# dV/dt immunity from circular emitter shorts: limits and scaling

## 1. The model

A thyristor blocks forward voltage at the junction between its p-base and its n-base. When the voltage rises at the rate $S=dV/dt$, this junction sends a displacement current density

$$J=CS$$

into the p-base, where $C$ is its differential capacitance per area. Emitter shorts are openings in the n-emitter through which the cathode metal touches the p-base and collects this current.

The premises are:

- Each short is a disc of radius $a$ at the centre of a circular cell of radius $b$. For a square lattice of pitch $d$, equal area fixes $\pi b^2=d^2$.
- No current crosses $r=b$.
- The p-base is a thin sheet of uniform sheet resistance $R_s$, and its potential $\phi(r)$ above the cathode is stationary.
- Holes injected at the anode do not reach the blocking junction, so $J$ is displacement current alone.
- The emitter stays at cathode potential and injects no current until $\phi$ reaches $V_{on}$ somewhere. That event defines triggering.
- The short is first taken as ideal: $\phi(a)=0$. Section 5 removes this premise.

**Predict.** Where in the cell does triggering begin?

The current generated between $r$ and $b$ must flow inward through the circle of radius $r$. The inward current per length, $K$, therefore obeys

$$2\pi rK=\pi J(b^2-r^2),\qquad \frac{d\phi}{dr}=R_sK=\frac{JR_s}{2}\left(\frac{b^2}{r}-r\right).$$

The slope is positive for $a<r<b$, so $\phi$ is largest at the cell rim. Integration from $a$ to $b$ gives

$$\phi(b)=JR_s\left[\frac{b^2}{2}\ln\frac ba-\frac{b^2-a^2}{4}\right].$$

Setting $\phi(b)=V_{on}$ and $J=CS$ gives the threshold

$$\boxed{S=\frac{V_{on}}{CR_s\left[\dfrac{b^2}{2}\ln\dfrac ba-\dfrac{b^2-a^2}{4}\right]}}$$

## 2. What dimensions alone can tell

**Predict.** Six quantities appear: $S,V_{on},R_s,C,a,b$. How many independent dimensionless groups do they form?

Their units are built from volt, ampere, second and metre, and all four are independently represented. Two groups remain:

$$\Pi=\frac{SR_sCb^2}{V_{on}},\qquad x=\frac ab.$$

Hence $\Pi$ is a function of $x$. The derivation supplies that function:

$$\Pi=\frac1{g(x)},\qquad g(x)=\frac12\ln\frac1x-\frac{1-x^2}{4}.$$

Three scaling laws follow for the ideal short:

- $S\propto V_{on}$, from small to large $V_{on}$, without a correction term.
- $S\propto1/C$ and $S\propto1/R_s$, likewise without a correction term.
- If $a$ and $b$ shrink together, the shorted area fraction $x^2$ stays fixed and $S\propto1/b^2$.

The limits with structure are those of $x$.

## 3. Small shorts and narrow gaps

**Predict.** As $a\to0$ at fixed $b$, does the threshold vanish as a power of $a$?

For $x\ll1$,

$$g=\frac12\ln\frac1x-\frac14+\frac{x^2}{4}.$$

The first two terms form the small-short approximation $g_{log}$, and $x^2/4$ is its whole correction. The threshold vanishes logarithmically, because the current crowds through ever smaller circles around the short.

For the opposite limit, let $\varepsilon=1-x=(b-a)/b$. Expanding the logarithm gives

$$g=\frac{\varepsilon^2}{2}+\frac{\varepsilon^3}{6}+\frac{\varepsilon^4}{8}+\cdots
=\frac{\varepsilon^2}{2}\left(1+\frac\varepsilon3+\cdots\right).$$

With gap width $w=b-a$, the threshold becomes

$$S\simeq\frac{2V_{on}}{CR_sw^2}\left(1-\frac{w}{3b}\right).$$

The leading factor is that of a straight strip of width $w$ drained at one edge. The correction lowers $S$, since the circular path narrows towards the short.

**Predict.** Do the two leading approximations err on opposite sides?

Write $g_{strip}=(1-x)^2/2$. The first error is $g-g_{log}=x^2/4>0$. For the second,

$$\frac{d}{dx}(g-g_{strip})=-\frac{(1-x)^2}{2x}<0\quad(0<x<1),$$

and the difference vanishes at $x=1$, so it is positive below. Both approximations understate $g$. Where $g_{log}$ is positive, both therefore overstate the immunity.

Their crossover satisfies $g_{log}=g_{strip}$. The difference $g_{log}-g_{strip}$ has the derivative

$$-\frac{(1-x)^2+x^2}{2x}<0,$$

so there is one crossing, at

$$x_c=0.446.$$

Use the logarithmic form below $x_c$ and the strip form above it. The relative error of each grows towards $x_c$: $x^2/(4g)$ grows with $x$ because $g$ falls, and $2g/\varepsilon^2$ grows with $\varepsilon$ because its series has positive coefficients. At the crossing the leading forms overstate $S$ by 33%, which is the largest overstatement under this rule.

The function $g=1/\Pi$ for the ideal short is plotted against $x=a/b$, together with its approximations $g_{log}$ and $g_{strip}$. The logarithmic form follows $g$ for small shorts and the strip form follows it for narrow gaps. Where they cross, at $x_c=0.446$, both lie visibly below the full result.

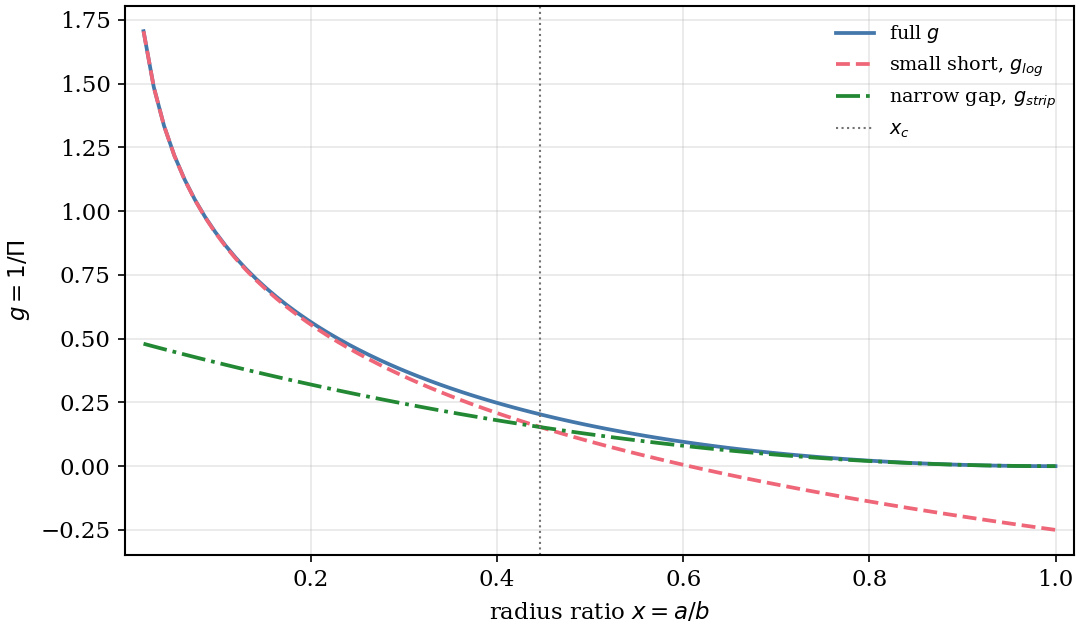

## 4. Which dimension matters more?

**Predict.** Is it worse to halve the short radius or to double the cell radius?

Let $F=b^2g(a/b)$. Then

$$\frac{\partial F}{\partial b}=b\ln\frac ba,\qquad
\frac{\partial F}{\partial a}=-\frac{b^2-a^2}{2a}.$$

The local power laws are

$$S\propto b^{-n_b},\quad n_b=\frac{\ln(1/x)}{g};\qquad
S\propto a^{n_a},\quad n_a=\frac{1-x^2}{2g}.$$

They satisfy $n_b-n_a=2$, as scaling both radii requires. The limits are:

| Regime | $n_a$ | $n_b$ |
|---|---|---|
| $a\ll b$ | $1/[\ln(b/a)-1/2]$ | $2+1/[\ln(b/a)-1/2]$ |
| $b-a\ll b$ | $2b/(b-a)$ | $2b/(b-a)$ |

The table gives leading terms. Both changes in the question produce the same new $x$, but doubling $b$ also multiplies $b^2$ by 4. It therefore leaves one quarter of the threshold left by halving $a$.

## 5. A resistive short: small and large $R_s$

The ideal formula predicts unlimited immunity as $R_s\to0$. Give the metal contact a specific resistance $\rho_c$, and let the base under the short have the same $R_s$.

**Predict.** Which new length decides whether the current arriving from outside the short uses the whole disc or its edge?

The added quantity forms one new length,

$$L=\sqrt{\rho_c/R_s},$$

and one new group, $\lambda=L/b$. For $r<a$, current conservation gives

$$\phi''+\frac{\phi'}r=\frac{\phi}{L^2}-JR_s.$$

The solution regular at the centre is $\phi=J\rho_c+A\,I_0(r/L)$, with $I_n$ the modified Bessel functions. The current entering at $r=a$ fixes

$$A=\frac{JR_sL(b^2-a^2)}{2a\,I_1(a/L)}.$$

Adding the drop outside the short gives $\phi(b)=JR_sb^2G$, where

$$G=g(x)+\lambda^2+\frac{\lambda(1-x^2)}{2x}\frac{I_0(x/\lambda)}{I_1(x/\lambda)},
\qquad S=\frac{V_{on}}{CR_sb^2G}.$$

**Large $R_s$ ($L\ll a$).** Here $I_0/I_1\to1$, so

$$G\simeq g+\frac{\lambda(1-x^2)}{2x}.$$

The current arriving from outside the short enters near its edge. The relative correction to the ideal result falls as $R_s^{-1/2}$.

**Small $R_s$ ($L\gg a$).** With $z=a/L$, $I_0(z)/I_1(z)\simeq(2/z)(1+z^2/8)$. Then

$$\phi(b)\simeq J\left[\frac{\rho_cb^2}{a^2}+R_sb^2\left(g+\frac{1-x^2}{8}\right)\right].$$

The current fills the disc, and the threshold levels off at

$$S_{max}=\frac{V_{on}a^2}{C\rho_cb^2}.$$

Equating this plateau with the ideal law places the crossover at

$$R_\times=\frac{\rho_c}{a^2g(x)}.$$

The same small-$a/L$ form changes the limit $a\to0$: at fixed $\rho_c>0$, the threshold ends as $a^2$ instead of logarithmically.

## 6. The voltage hidden in $C$

Take a one-sided junction with uniform n-base donor density $N$, built-in voltage $V_{bi}$ and reverse bias $V_0$ at the start of the ramp. If the depletion layer ends inside the n-base, its width and capacitance are

$$W=\sqrt{\frac{2\epsilon_r\epsilon_0(V_{bi}+V_0)}{qN}},\qquad C=\frac{\epsilon_r\epsilon_0}{W}.$$

**Predict.** At what starting bias is a given ramp most dangerous?

Since $C$ falls with bias, $S\propto\sqrt{V_{bi}+V_0}$, and the lowest bias is the most dangerous. Relative to the zero-bias value $S_{00}$, the two regimes are

$$\frac{S}{S_{00}}\simeq1+\frac{V_0}{2V_{bi}}\quad(V_0\ll V_{bi}),$$

$$\frac{S}{S_{00}}\simeq\sqrt{\frac{V_0}{V_{bi}}}\left(1+\frac{V_{bi}}{2V_0}\right)\quad(V_0\gg V_{bi}).$$

Their leading terms cross at $V_0=V_{bi}$.

These forms hold $C$ constant over the model's natural time $R_sCb^2g=V_{on}/S$. During that time the ramp adds $V_{on}$, so the fractional change of $C$ is $V_{on}/[2(V_{bi}+V_0)]$ to first order. This ratio must be small, which in the low-bias regime demands $V_{on}\ll2V_{bi}$.

## 7. Numbers for a silicon thyristor model

Consider a model thyristor rated at 4500 V. Its shorts have radius 0.1 mm and lie on a square lattice of pitch 1 mm. The ramp starts at 100 V.

The static dielectric constant of silicon is 11.7 at 300 K (compiled value, Ioffe Institute). The assumed parameters are:

- $V_{on}=0.6$ V and $V_{bi}=0.6$ V
- $R_s=500$ Ω per square
- $\rho_c=10^{-4}$ Ω cm²
- $N=2 \times 10^{13}$ cm⁻³
- n-base thickness 0.7 mm

At the rated voltage the calculated depletion width is 0.539 mm, less than the n-base thickness, so the capacitance formula applies up to that voltage.

**Predict.** Which side of $x_c$ does this design occupy?

| Quantity | Value |
|---|---|
| Cell radius $b$ | 0.564 mm |
| Radius ratio $x$ | 0.177 |
| $g(x)$ | 0.623 |
| Depletion width at the start | 0.0807 mm |
| Capacitance $C$ | 128 pF/cm² |
| Threshold, ideal short | 4710 V/µs |
| Threshold, resistive short | 4550 V/µs |
| Exponent $n_a$ | 0.777 |
| Exponent $n_b$ | 2.78 |

The design lies on the logarithmic side, $x<x_c$. Dropping the $x^2/4$ term would overstate the ideal threshold by 1.3%. The fractional change of $C$ during the natural time is 0.30%.

The contact length is $L=4.47$ µm, less than a tenth of $a$. Contact resistance lowers the threshold by 3.4%. The plateau crossover is at $R_\times=1.61$ Ω per square, below the assumed $R_s$. If $a$ alone is reduced, the potential drop inside the short equals the drop outside it at $a=2.98$ µm.

**Predict, then check.** Start from the ideal-short threshold and change the geometry:

| Change | New threshold (V/µs) |
|---|---|
| Halve $a$ | 3050 |
| Double $b$ | 761 |
| Double both | 1180 |

Doubling both radii preserves the shorted fraction and costs a factor of 4. Doubling $b$ alone costs more, because the current also has to converge onto a relatively smaller short.